\section{Critical radius and barrier of a two-dimensional island}

A small island one atomic layer high pays for its edge and gains from each atom it takes out of a supersaturated adatom gas. The edge cost grows with the radius, the gain with its square. This guide derives the critical radius, at which the two grow equally fast with the radius, and the free-energy barrier that the island has to pass. At each question, write down your answer before you read on.

\subsection{Premises and conventions}

\begin{enumerate}
\item The island lies on a flat terrace, is one layer high and has a circular edge of radius $r$. Each of its atoms occupies the area $a$.
\item The number of atoms $i$ is treated as a continuous variable.
\item The edge is a step with free energy $\beta$ per length. This value does not depend on $r$. Where the step energy varies with direction, $\beta$ is its average over all directions, as defined below.
\item The adatoms form a large reservoir at fixed temperature $T$ and fixed chemical potential $\mu$.
\item $\mu_{\mathrm s}$ is the free energy added per atom when a layer is extended without any change in the length of its edge.
\item The supersaturation per atom is $\Delta\mu=\mu-\mu_{\mathrm s}$, and $\Delta\mu>0$.
\item $G$ is the work of forming one island at a chosen place on the terrace, at fixed $T$ and $\mu$. The bare terrace with its adatom gas has $G=0$. The freedom to choose the place is not counted in $G$.
\end{enumerate}

\subsection{Step 1: the edge of a circle}

Let the step energy be $\beta(\theta)$, where $\theta$ is the direction of the outward normal of the step. On a circle, the piece of edge between $\theta$ and $\theta+d\theta$ has length $r\,d\theta$.

\paragraph{Predict.} Which property of the function $\beta(\theta)$ enters the total edge energy of the circle?

\paragraph{Answer.} Adding up the pieces gives
\begin{equation}
G_{\mathrm{edge}}=\int_0^{2\pi}\beta(\theta)\,r\,d\theta=2\pi r\,\beta,
\qquad
\beta\equiv\frac{1}{2\pi}\int_0^{2\pi}\beta(\theta)\,d\theta .
\label{eq:edge}
\end{equation}
The circle contains every direction with equal weight, so the plain average over directions enters. For example, $\beta(\theta)=\beta+\beta_2\cos 2\theta$ describes a step that costs more on one pair of opposite sides than on the other pair. The cosine integrates to zero over the full circle, and the edge energy is again $2\pi r\beta$.

\subsection{Step 2: the work of formation}

The island covers the area $\pi r^2$ and therefore contains
\begin{equation}
i=\frac{\pi r^2}{a}
\label{eq:number}
\end{equation}
atoms. Taking them out of the reservoir removes the free energy $i\mu$ there. Putting them into the layer adds $i\mu_{\mathrm s}$, and the edge adds $2\pi r\beta$.

\paragraph{Predict.} Combine the three contributions. Which sign does the term with $\Delta\mu$ carry?

\paragraph{Answer.} The sum is $2\pi r\beta+i\mu_{\mathrm s}-i\mu=2\pi r\beta-i\,\Delta\mu$. With Eq.~\eqref{eq:number} this becomes
\begin{equation}
G(r)=2\pi r\,\beta-\frac{\pi r^2}{a}\,\Delta\mu .
\label{eq:work}
\end{equation}
The sign is negative, because each transferred atom lowers the free energy by $\Delta\mu$. For small $r$ the linear term is the larger one and $G$ is positive. For large $r$ the quadratic term is the larger one and $G$ is negative. Since $G$ starts from zero at $r=0$, it must have a maximum within the range where it is positive.

\subsection{Step 3: the critical radius}

The derivative of Eq.~\eqref{eq:work} is
\begin{equation}
\frac{dG}{dr}=2\pi\beta-\frac{2\pi r}{a}\,\Delta\mu .
\label{eq:slope}
\end{equation}

\paragraph{Predict.} Set the derivative to zero and solve for $r$. Does the radius rise or fall when the supersaturation rises?

\paragraph{Answer.} The factor $2\pi$ cancels, which leaves $\beta=r\,\Delta\mu/a$. Hence
\begin{equation}
\boxed{\,r^*=\frac{a\,\beta}{\Delta\mu}\,}
\label{eq:rstar}
\end{equation}
The radius falls in inverse proportion to $\Delta\mu$. The second derivative,
\begin{equation}
\frac{d^2G}{dr^2}=-\frac{2\pi\,\Delta\mu}{a}<0,
\end{equation}
is negative at every $r$, so the stationary point is a maximum.

Below $r^*$ the slope in Eq.~\eqref{eq:slope} is positive, and the island lowers $G$ by losing atoms. Above $r^*$ the slope is negative, and the island lowers $G$ by gaining atoms. An island of radius $r^*$ is therefore in unstable equilibrium with the adatom gas.

\subsection{Step 4: the critical size}

Insert $r^*$ into Eq.~\eqref{eq:number}. One factor $a$ cancels:
\begin{equation}
\boxed{\,i^*=\frac{\pi (r^*)^2}{a}=\frac{\pi a\,\beta^2}{(\Delta\mu)^2}\,}
\label{eq:istar}
\end{equation}

\paragraph{Predict.} The same size must follow if the atom number, instead of the radius, is the variable. What is $G$ as a function of $i$?

\paragraph{Answer.} From Eq.~\eqref{eq:number}, $r=\sqrt{a i/\pi}$, so that $2\pi r=2\sqrt{\pi a i}$. This gives
\begin{equation}
G(i)=2\beta\sqrt{\pi a i}-i\,\Delta\mu,
\qquad
\frac{dG}{di}=\beta\sqrt{\frac{\pi a}{i}}-\Delta\mu .
\label{eq:peratom}
\end{equation}
The derivative vanishes when $\pi a\beta^2/i=(\Delta\mu)^2$, which is Eq.~\eqref{eq:istar} again.

The first term of the derivative has a direct meaning. Because $\pi a/i=a^2/r^2$, it equals $a\beta/r$. This is the extra edge energy per added atom. An atom in an island of radius $r$ thus has the chemical potential
\begin{equation}
\mu_{\mathrm{island}}(r)=\mu_{\mathrm s}+\frac{a\beta}{r},
\label{eq:gt}
\end{equation}
and the critical radius is the one at which $\mu_{\mathrm{island}}=\mu$.

\subsection{Step 5: the barrier}

The barrier is the value of $G$ at the maximum.

\paragraph{Predict.} At $r^*$, is the gain from the transferred atoms equal to the edge cost, or to some fraction of it?

\paragraph{Answer.} Evaluate the two terms of Eq.~\eqref{eq:work} separately:
\begin{equation}
2\pi r^*\beta=\frac{2\pi a\beta^2}{\Delta\mu},
\qquad
\frac{\pi (r^*)^2}{a}\,\Delta\mu=\frac{\pi a\beta^2}{\Delta\mu}.
\end{equation}
The gain repays one half of the edge cost. The other half remains as the barrier:
\begin{equation}
\boxed{\,G^*=\frac{\pi a\,\beta^2}{\Delta\mu}\,}
\label{eq:barrier}
\end{equation}
Comparison with Eqs.~\eqref{eq:rstar} and \eqref{eq:istar} gives two equivalent forms,
\begin{equation}
G^*=\pi r^*\beta=i^*\,\Delta\mu .
\end{equation}

\subsection{Step 6: the whole curve in one variable}

Measure the radius in units of the critical one, $x=r/r^*$. The edge term is then $2G^*x$ and the transfer term is $G^*x^2$. Completing the square gives
\begin{equation}
G=G^*\left(2x-x^2\right)=G^*\left[1-(1-x)^2\right].
\label{eq:scaled}
\end{equation}
The bracket cannot exceed 1 and reaches 1 at $x=1$. This confirms the maximum without any derivative.

\paragraph{Predict.} At which radius has the island repaid its whole edge cost, and how many atoms does it then contain?

\paragraph{Answer.} $G$ returns to zero at $x=2$, where $r=2r^*$. The atom number grows with the square of the radius, so the island contains $4i^*$ atoms. Between $r^*$ and $2r^*$ its work of formation is still positive, although each further atom lowers it.

\subsection{Step 7: does another shape offer a lower pass?}

First let the step energy be the same in all directions. An island bounded by one closed curve of length $P$ and enclosing the area $A$ has the work of formation $\beta P-A\,\Delta\mu/a$. The isoperimetric theorem for plane curves states that $P\ge 2\sqrt{\pi A}$, with equality for the circle.

\paragraph{Predict.} Consider a growth route along which the shape may change at will while the area varies continuously. Can it avoid the height $G^*$?

\paragraph{Answer.} It cannot. A route from zero area to an area above $A^*=\pi(r^*)^2$ must pass through $A^*$. There the theorem gives
\begin{equation}
\beta P-\frac{A^*}{a}\,\Delta\mu\;\ge\;2\beta\sqrt{\pi A^*}-\frac{A^*}{a}\,\Delta\mu=G^* .
\end{equation}
The circular route reaches $G^*$ and goes no higher. Its maximum is thus the lowest possible pass.

Now let the step energy depend on direction, with $\beta$ the average from Eq.~\eqref{eq:edge}. The circular route is still one of the available routes, and its highest point is still $G^*$. The lowest pass over all routes therefore cannot lie above $G^*$. With an orientation-averaged step energy, Eq.~\eqref{eq:barrier} is the barrier of the circular route and an upper bound on the barrier for free shapes.

\subsection{Step 8: how supersaturation controls the barrier}

\paragraph{Predict.} Suppose that $\Delta\mu$ is doubled at fixed $a$ and $\beta$. By which factors do $r^*$, $i^*$ and $G^*$ change?

\paragraph{Answer.} The powers of $\Delta\mu$ in the three boxed results give the factors $1/2$, $1/4$ and $1/2$. For a small change, differentiate Eq.~\eqref{eq:barrier}:
\begin{equation}
\frac{\partial G^*}{\partial(\Delta\mu)}=-\frac{\pi a\beta^2}{(\Delta\mu)^2}=-i^* .
\end{equation}
The slope of the barrier against the supersaturation is minus the number of atoms in the critical island.

To connect $\Delta\mu$ with the adatom density $n$ per area, add one premise: the adatoms are dilute and do not interact. Their chemical potential is then $\mu=\mu_0(T)+k_{\mathrm B}T\ln n$, with $n$ measured in a fixed unit of density. Let $n_{\mathrm{eq}}$ be the density in equilibrium with a long straight step. Such a step advances without changing its length, so equilibrium requires $\mu(n_{\mathrm{eq}})=\mu_{\mathrm s}$. Subtraction removes $\mu_0$:
\begin{equation}
\Delta\mu=k_{\mathrm B}T\ln\frac{n}{n_{\mathrm{eq}}} .
\label{eq:density}
\end{equation}

\subsection{Numerical illustration: a model of Si islands on Si(001)}

Take a temperature of 900 K and an adatom density of 1.1 times the equilibrium density. The model uses an assumed area per atom $a=0.15\ \mathrm{nm}^2$ and an assumed orientation-averaged step free energy $\beta=0.12\ \mathrm{eV/nm}$. The results below belong to this model.

\paragraph{Predict.} In which order should the formulas be used, and which quantity is needed first?

\paragraph{Answer.} All three results contain $\Delta\mu$, so it comes first. The thermal energy is $k_{\mathrm B}T=77.6\ \mathrm{meV}$, and Eq.~\eqref{eq:density} gives
\begin{equation}
\Delta\mu=7.39\ \mathrm{meV}.
\end{equation}
Equations \eqref{eq:rstar}, \eqref{eq:istar} and \eqref{eq:barrier} then yield
\begin{equation}
r^*=2.44\ \mathrm{nm},\qquad
i^*=124,\qquad
G^*=0.918\ \mathrm{eV}.
\end{equation}
The two contributions at the critical radius show where the barrier comes from. The edge costs 1.84 eV, and the transfer of the atoms returns 0.918 eV. Their difference is $G^*$, which equals 11.8 times $k_{\mathrm B}T$.

\paragraph{Predict.} What is the work of formation at half the critical radius?

\paragraph{Answer.} Equation~\eqref{eq:scaled} with $x=1/2$ gives $3G^*/4$, which is 0.689 eV. This island contains $i^*/4$ atoms, or 31.0 in the continuous count. It lies on the rising side of the curve and lowers its free energy by dissolving. At twice the critical radius, 4.87 nm, the work of formation is back at zero, and the island lowers its free energy further by growing.

Free energy is plotted against the island radius $r$ for the edge cost, the transfer gain and their difference $G$, with $T=900$ K, $n/n_{\mathrm{eq}}=1.1$, $a=0.15\ \mathrm{nm}^2$ and $\beta=0.12\ \mathrm{eV/nm}$ held fixed. At $r^*$ the edge cost and the gain rise with equal slope, and $G$ has its maximum. At $2r^*$ the two curves cross, and $G$ passes through zero.

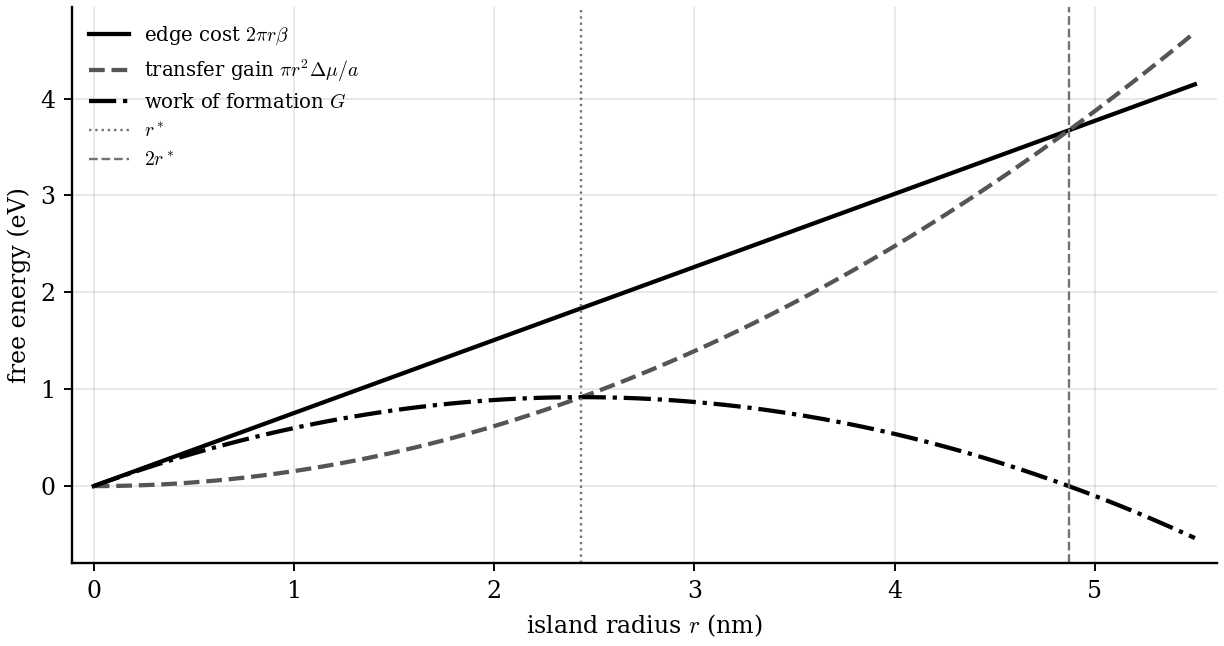

